## Correlated defect generation within a breakdown column

### Premises and conventions

A gate dielectric under constant stress is divided into cubic cells of edge $a$. The cells form $N$ vertical columns, each containing $n$ cells between gate and substrate. The following premises define the model.

1. Every cell is intact at $t=0$. A cell that becomes defective stays defective.
2. In a column that already holds $j$ defects, each of the $n-j$ intact cells fails at the rate $Gc_j$, with $j=0,\dots,n-1$. The factors $c_j$ are positive and constant in time, and $c_0=1$. Thus $G$ is the failure rate of a cell in a defect-free column.
3. Given the present number of defects in a column, its further evolution does not depend on its past.
4. Different columns evolve independently.
5. The dielectric breaks down when the first column has all $n$ cells defective.

Correlation means that some $c_j$ differ from 1. The uncorrelated reference has the same $G$, $n$ and $N$, but $c_j=1$ for all $j$. Define

$$
C=\prod_{j=0}^{n-1}c_j,\qquad \bar c=C^{1/n}. \tag{1}
$$

The quantity $\bar c$ is the geometric mean of all $n$ factors, including $c_0=1$. The aim is to find the column failure probability $p(t)$ at early times and, from it, the breakdown distribution and the lifetime.

### From cell rates to column rates

In a column with $j$ defects, $n-j$ intact cells compete to fail next. Their rates add, so the column passes from $j$ to $j+1$ defects at the rate

$$
\lambda_j=(n-j)\,G\,c_j. \tag{2}
$$

By premise 3, the time $s_j$ spent with exactly $j$ defects has the density $\lambda_j e^{-\lambda_j s_j}$, and the times $s_0,\dots,s_{n-1}$ are independent. The column has failed by time $t$ if their sum does not exceed $t$:

$$
p(t)=\left(\prod_{j=0}^{n-1}\lambda_j\right)
\int_{s_j\ge 0,\ \sum s_j\le t}
\exp\left(-\sum_{j=0}^{n-1}\lambda_j s_j\right)ds_0\cdots ds_{n-1}. \tag{3}
$$

The prefactor follows from (2). The numbers of intact cells multiply to $n(n-1)\cdots1=n!$, so

$$
\prod_{j=0}^{n-1}\lambda_j=n!\,G^n C. \tag{4}
$$

### The early column probability

Let $V_n(t)$ be the volume of the integration region in (3). For one variable, $V_1(t)=t$. Fixing one variable at $s$ leaves a region of the same kind with $n-1$ variables and total time $t-s$. Hence

$$
V_n(t)=\int_0^t V_{n-1}(t-s)\,ds .
$$

If $V_{n-1}(t)=t^{n-1}/(n-1)!$, this integral gives $V_n(t)=t^n/n!$. The formula therefore holds for every $n$ by induction.

Now set $s_j=tu_j$. The variables $u_j$ fill the region $\Delta$ defined by $u_j\ge0$ and $\sum u_j\le1$, whose volume is $1/n!$. Equation (3) becomes

$$
p(t)=C(Gt)^n\,\left\langle e^{-tX}\right\rangle,\qquad
X=\sum_{j=0}^{n-1}\lambda_j u_j, \tag{5}
$$

where the angle brackets denote the uniform average over $\Delta$. The factor $n!$ from (4) has cancelled the volume $1/n!$.

Since $X\ge0$, the average in (5) is at most 1. A lower bound follows from Jensen's inequality for the convex exponential function, $\langle e^{-tX}\rangle\ge e^{-t\langle X\rangle}$. To find $\langle X\rangle$, introduce the remaining fraction $u_n=1-\sum_{j<n}u_j$. Exchanging $u_n$ with any other $u_j$ maps $\Delta$ onto itself and preserves volume. All $n+1$ fractions therefore have the same mean, and because they sum to 1, that mean is $1/(n+1)$. With $\Lambda_s=\sum_{j=0}^{n-1}\lambda_j$, the result is

$$
C(Gt)^n\exp\left(-\frac{\Lambda_s t}{n+1}\right)
\le p(t)\le C(Gt)^n. \tag{6}
$$

Both bounds have the same leading term as $t\to0$. Hence

$$
\boxed{\,p(t)\simeq (Gt)^n\prod_{j=0}^{n-1}c_j\,},\qquad \frac{\Lambda_s t}{n+1}\ll1. \tag{7}
$$

The symbol $\simeq$ means that the ratio of the two sides tends to 1 as $t\to0$.

### Check with two cells

For $n=2$, write $c_1=c$, so that $\lambda_0=2G$ and $\lambda_1=Gc$. For $c\ne2$, integration of (3) gives

$$
p(t)=1-\frac{c\,e^{-2Gt}-2e^{-cGt}}{c-2}. \tag{8}
$$

The constant and linear terms of its expansion cancel, leaving

$$
p(t)=c(Gt)^2\left[1-\frac{2+c}{3}Gt+\cdots\right].
$$

The leading term is (7). The first correction agrees with the expansion of the lower bound in (6), because $\Lambda_s=(2+c)G$ and $n+1=3$. For $c=1$, equation (8) reduces to $(1-e^{-Gt})^2$, the probability that two independent cells have both failed.

### Why the slope stays at $n$

Let $\lambda_{\max}$ be the largest of the rates $\lambda_j$. Differentiating the logarithm of (5) gives

$$
\frac{d\ln p}{d\ln t}=n-t\,
\frac{\langle Xe^{-tX}\rangle}{\langle e^{-tX}\rangle}. \tag{9}
$$

The fraction is a weighted mean of $X$. Since $\sum_{j<n}u_j\le1$, this mean lies between 0 and $\lambda_{\max}$. Therefore

$$
n-\lambda_{\max}t\le\frac{d\ln p}{d\ln t}\le n. \tag{10}
$$

The logarithmic slope tends to $n$ for every set of positive, constant $c_j$. Correlation changes the prefactor of the early power law, while the number of required defects sets its exponent.

### From one column to the dielectric

Let $F(t)$ be the probability that the dielectric has broken down by time $t$. It survives if all $N$ independent columns survive, so $1-F=(1-p)^N$. The cumulative hazard is

$$
H(t)=-\ln[1-F(t)]=-N\ln[1-p(t)]. \tag{11}
$$

For $0<p<1$, integrating $1\le1/(1-x)\le1/(1-p)$ over $x$ from 0 to $p$ yields

$$
p\le-\ln(1-p)\le\frac{p}{1-p}. \tag{12}
$$

Thus $-\ln(1-p)\simeq p$ as $p\to0$, and (7) gives

$$
H(t)\simeq NC(Gt)^n,\qquad
\ln H(t)\simeq n\ln t+\ln(NCG^n), \tag{13}
$$

where the second relation means that the difference of its two sides tends to zero. On a Weibull plot of $\ln H$ against $\ln t$, the early distribution is a straight line of slope $n$. Relative to the uncorrelated reference, correlation shifts this line vertically by $\ln C$.

### The lifetime

Choose a failure fraction $F$ and set $H_F=-\ln(1-F)$. Solving (13) for time gives the early lifetime

$$
t_F=\frac1G\left(\frac{H_F}{NC}\right)^{1/n}. \tag{14}
$$

For the uncorrelated reference, $C=1$ and

$$
t_F^{(0)}=\frac1G\left(\frac{H_F}{N}\right)^{1/n}.
$$

Division gives

$$
\boxed{\,t_F=\frac{t_F^{(0)}}{\bar c},\qquad
\bar c=\left(\prod_{j=0}^{n-1}c_j\right)^{1/n}\,}. \tag{15}
$$

In this early regime, the divisor does not depend on $F$ or $N$. Equation (14) also gives $\partial\ln t_F/\partial\ln c_j=-1/n$ for each $j\ge1$. An equal relative change in any of these factors therefore has the same effect on the lifetime, whether it acts on the second defect or on the last.

### Local heating around traps

Consider a model SiON film in which current through the traps heats their column. Let $T_j$ be the temperature of the intact cells when the column holds $j$ traps, and let $T_0$ be the temperature without traps. Assume that this temperature is reached at once after each new defect, that the heating is confined to the column, and that the generation rate follows an Arrhenius law with activation energy $E_a$ at fixed field. Then

$$
c_j=\exp\left[\frac{E_a}{k_B}\left(\frac1{T_0}-\frac1{T_j}\right)\right]. \tag{16}
$$

Multiplying these factors adds their exponents. Taking the $n$th root gives

$$
\bar c=\exp\left[\frac{E_a}{k_B}\left(\frac1{T_0}-\frac1{T_h}\right)\right],\qquad
\frac1{T_h}=\frac1n\sum_{j=0}^{n-1}\frac1{T_j}. \tag{17}
$$

The early lifetime is therefore that of an uncorrelated film held at $T_h$, the harmonic mean of the temperatures before each of the $n$ failures.

### Numerical illustration

The model film is 2 nm thick, has an area of 10⁻⁴ cm$^2$ and is stressed at $T_0=$ 398 K. The assumed cell edge is 0.5 nm, which gives $n=4$ and $N=$ 4.00 × 10¹⁰. The other assumed parameters are $G=$ 10⁻⁸ s$^{-1}$ at $T_0$, $E_a=$ 0.6 eV and a temperature rise of 10 K per trap, so that $T_j=T_0+j\,\Delta T$. Equation (16) gives the following factors.

| Defects already present, $j$ | $T_j$ (K) | $c_j$ |
|---:|---:|---:|
| 0 | 398 | 1 |
| 1 | 408 | 1.54 |
| 2 | 418 | 2.31 |
| 3 | 428 | 3.41 |

Their product is $C=$ 12.1, and their geometric mean is $\bar c=$ 1.86. The harmonic mean temperature is $T_h=$ 412.7 K.

For a failure fraction of 0.1 %, the uncorrelated lifetime is 3.98 × 10⁴ s. With local heating, (14) gives 2.13 × 10⁴ s. The ratio of the two is $\bar c$, while the early Weibull slope remains 4.

The two lines run parallel, with the one for local heating at shorter times. They show the early cumulative hazard (13) of the model film with $n=4$, $N=$ 4.00 × 10¹⁰ and $G=$ 10⁻⁸ s$^{-1}$, for a temperature rise of 10 K per trap and for the uncorrelated reference. Each line crosses the level $H_F$ of the chosen failure fraction at its lifetime, and the horizontal distance between the lines is the factor $\bar c=$ 1.86 at every level.

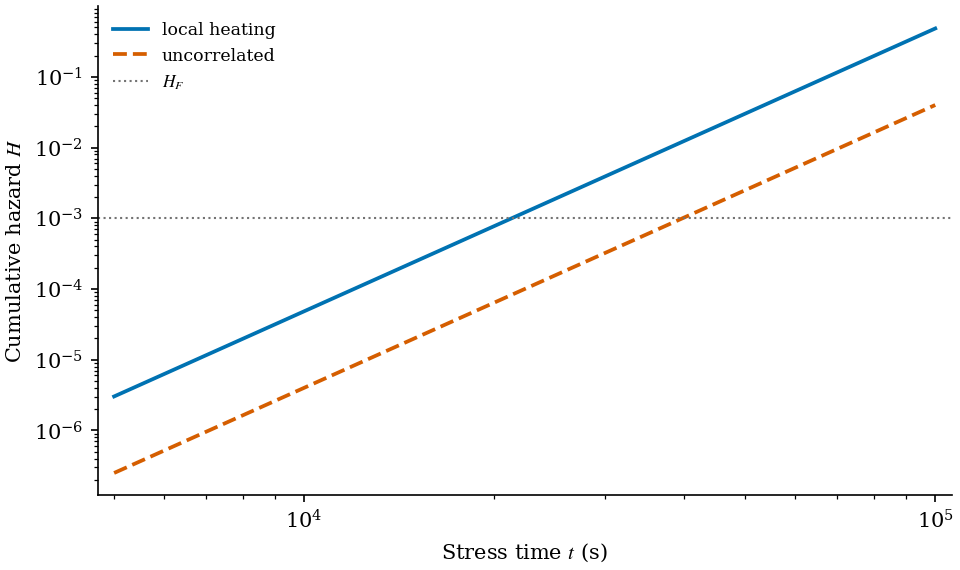

The bounds (6) and (12) test the use of the early form. At the calculated lifetime, the cumulative hazard of the full model differs from $H_F$ by at most 0.071 %. In this model film, local heating thus divides the lifetime by 1.86 through the prefactor of the breakdown distribution, with its early slope unchanged.